Lognormal high-resistance state from gap fluctuations

A filamentary resistive memory cell is reset by opening a gap in its conducting filament. If the resistance grows exponentially with the gap, a symmetric spread of gaps becomes a skewed spread of resistances. The derivation below gives the resistance distribution, its median and its mean.

1. Premises and conventions

(a) After a reset with gap g, the cell has the resistance

R = R₀ exp(g/λ),

where R₀ > 0 is the resistance extrapolated to g = 0 and λ > 0 is the decay length. Both have the same value in every cycle.

(b) The gap is a Gaussian random variable with mean g₀ and standard deviation s > 0. Its probability density is

p(g) = exp[−(g − g₀)²/(2s²)] / (s√(2π)), −∞ < g < ∞.

Negative gaps are formal values included by this premise. Their probability is calculated in the illustration.

(c) The read voltage V is fixed, and the read current is I = V/R.

The symbol ln denotes the natural logarithm, and angle brackets ⟨ ⟩ denote the mean over reset cycles. The standard normal variable z has mean 0, standard deviation 1 and density φ(z) = exp(−z²/2)/√(2π). Its distribution function is Φ(x) = P(z ≤ x) = ½ erfc(−x/√2).

2. The logarithm of the resistance is Gaussian

Premise (b) is equivalent to writing g = g₀ + s z. Inserting this into premise (a) and taking the logarithm gives

ln(R/R₀) = g/λ = g₀/λ + (s/λ) z.

A constant plus a multiple of z is Gaussian. Hence ln(R/R₀) is Gaussian with mean g₀/λ and standard deviation

σ = s/λ.

A positive variable whose logarithm is Gaussian is called lognormal, so R is lognormal with log standard deviation σ. With the abbreviation

Rₘ = R₀ exp(g₀/λ),

the resistance takes the compact form

R = Rₘ exp(σz).

In decades, the standard deviation of log₁₀ R is σ/ln 10, because log₁₀ R = ln R/ln 10.

3. The density of the resistance

As g runs from −∞ to ∞, R rises steadily from 0 to ∞. Each R therefore belongs to one gap, g = λ ln(R/R₀), and

dg/dR = λ/R.

Equal probabilities in corresponding intervals require f(R) dR = p(g) dg, so f(R) = p(g) λ/R. The deviation of the gap from its mean is

g − g₀ = λ ln(R/R₀) − g₀ = λ ln(R/Rₘ).

Substituting this into p(g) and using s = σλ gives

f(R) = exp{−[ln(R/Rₘ)]²/(2σ²)} / (Rσ√(2π)), R > 0.

The factor 1/R comes from the change of variable. It moves the peak of f below Rₘ. To find the peak, set the derivative of ln f to zero:

−1/R − ln(R/Rₘ)/(σ²R) = 0.

The solution is R = Rₘ exp(−σ²). The left side is positive below this value and negative above it, so the solution is the maximum of f.

4. The median

The exponential function is increasing, so R ≤ Rₘ holds precisely when g ≤ g₀. The Gaussian density is symmetric about g₀, and therefore

P(R ≤ Rₘ) = P(g ≤ g₀) = ½.

Thus Rₘ is the median resistance. It is also the geometric mean, exp⟨ln R⟩ with R expressed in a fixed unit, because ⟨z⟩ = 0 gives ⟨ln(R/Rₘ)⟩ = 0.

The same ordering argument converts an interval of gaps into an interval of resistances. The gaps from g₀ − s to g₀ + s correspond to resistances from Rₘ exp(−σ) to Rₘ exp(σ). The probability of this interval is Φ(1) − Φ(−1) = erf(1/√2).

5. The mean

From R = Rₘ exp(σz),

⟨R⟩ = Rₘ ∫ exp(σz) φ(z) dz = (Rₘ/√(2π)) ∫ exp(σz − z²/2) dz,

with both integrals taken from −∞ to ∞. Completing the square in the exponent gives

σz − z²/2 = σ²/2 − (z − σ)²/2.

The first term does not depend on z and leaves the integral as exp(σ²/2). The remaining integrand is a Gaussian centred at z = σ, whose integral is √(2π). Therefore

⟨R⟩ = Rₘ exp(σ²/2),

or, in terms of the gap spread,

⟨R⟩/Rₘ = exp[s²/(2λ²)].

Since σ > 0, the mean exceeds the median. The logarithm of their ratio is proportional to s², so doubling s at fixed λ multiplies that logarithm by four.

The completed square also shows which gaps determine the mean. The integrand is centred at z = σ, which corresponds to

g = g₀ + sσ = g₀ + s²/λ.

The contributions to the mean resistance are thus centred on a gap larger than the average gap by s²/λ.

6. Consequences for reading and statistics

Fraction of cycles above the mean. The condition R > ⟨R⟩ reads exp(σz) > exp(σ²/2), or z > σ/2. Its probability is

P(R > ⟨R⟩) = Φ(−σ/2) = ½ erfc[σ/(2√2)],

which is less than one half.

Relative standard deviation. Since R² = Rₘ² exp(2σz), replacing σ by 2σ in the integral of section 5 gives ⟨R²⟩ = Rₘ² exp(2σ²). Dividing the variance ⟨R²⟩ − ⟨R⟩² by ⟨R⟩² = Rₘ² exp(σ²) and taking the square root gives

(standard deviation of R)/⟨R⟩ = √[exp(σ²) − 1].

Mean current. Replacing σ by −σ in the same integral gives ⟨1/R⟩ = exp(σ²/2)/Rₘ. Hence

⟨I⟩ = (V/Rₘ) exp(σ²/2).

The resistance calculated from the mean current is V/⟨I⟩ = Rₘ exp(−σ²/2), which lies below the median. The mean resistance exceeds this value by the factor exp(σ²). A reported average must therefore state whether resistances, their logarithms or currents were averaged.

7. Illustration: a TiO₂ cell with a gap spread of one lattice spacing

Consider a model cell in rutile TiO₂ whose filament is assumed to lie along the c axis. The standard deviation of the gap is set equal to one lattice constant c. The compiled value is c = 2.95889 Å at 295 K (Burdett 1987), so s = 0.2959 nm.

The other parameters are assumed: a decay length λ = 0.25 nm, a mean gap g₀ = 1.5 nm and an extrapolated resistance R₀ = 10000 Ω.

The log standard deviation is

σ = s/λ = 1.18,

which corresponds to 0.514 decades. The median and mean resistances are

Rₘ = R₀ exp(g₀/λ) = 4.03 × 10⁶ Ω,

⟨R⟩ = Rₘ exp(σ²/2) = 8.13 × 10⁶ Ω.

The mean exceeds the median by the factor exp[s²/(2λ²)] = 2.01. A fraction 0.277 of the cycles lies above the mean. The interval from one standard deviation below to one above the mean gap covers resistances from 1.24 × 10⁶ Ω to 1.32 × 10⁷ Ω and contains a fraction 0.683 of the cycles.

The contributions to the mean are centred on a gap of g₀ + s²/λ = 1.85 nm. The resistance calculated from the mean current is 2.00 × 10⁶ Ω, so the two ways of averaging differ by a factor of 4.06.

The gap spread s is varied in the plot of the mean resistance, the median and the resistance calculated from the mean current, with λ = 0.25 nm, g₀ = 1.5 nm and R₀ = 10000 Ω held fixed. The median stays constant, while the other two depart from it in opposite directions, by equal distances on the logarithmic scale that grow as s². The vertical line marks the model cell, s = 0.2959 nm.

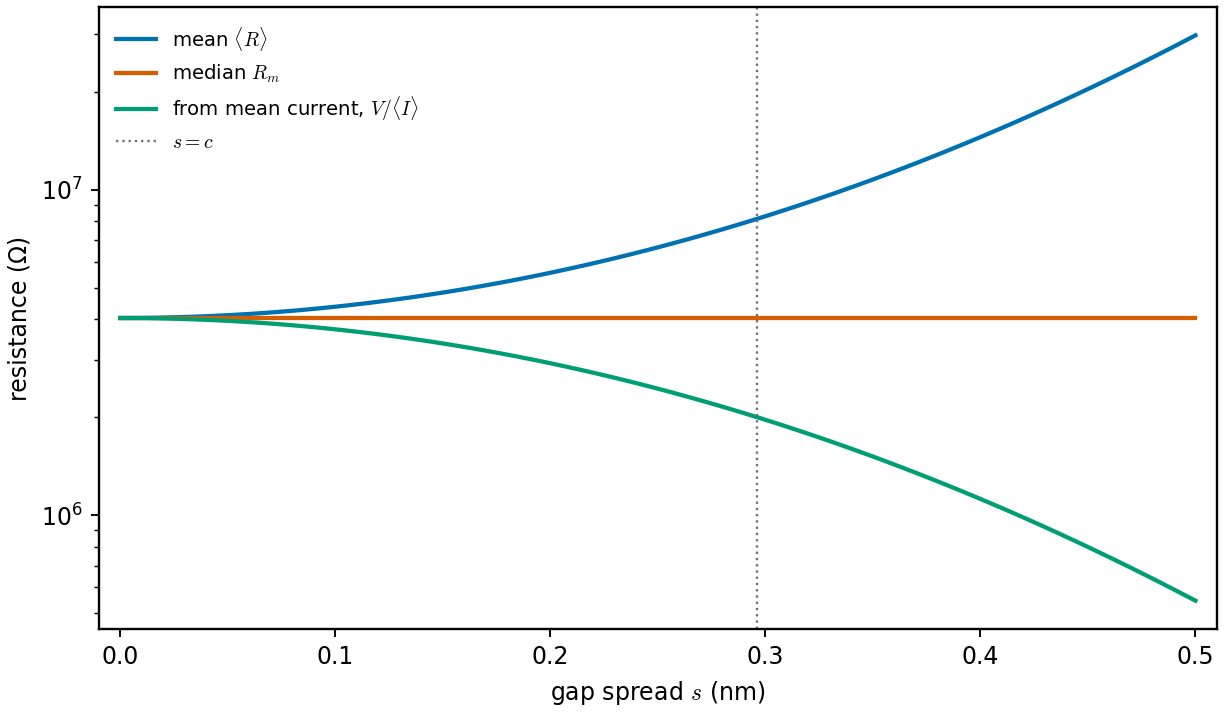

The formal negative gaps have the probability Φ(−g₀/s) = 2.0 × 10⁻⁷. Their share of the mean resistance follows from the shifted Gaussian of section 5 and equals Φ(−g₀/s − σ) = 2.0 × 10⁻¹⁰.

These results belong to the model cell with its assumed parameters. The ratio of mean to median depends on s and λ through s/λ alone, so the assumed g₀ and R₀ do not affect it.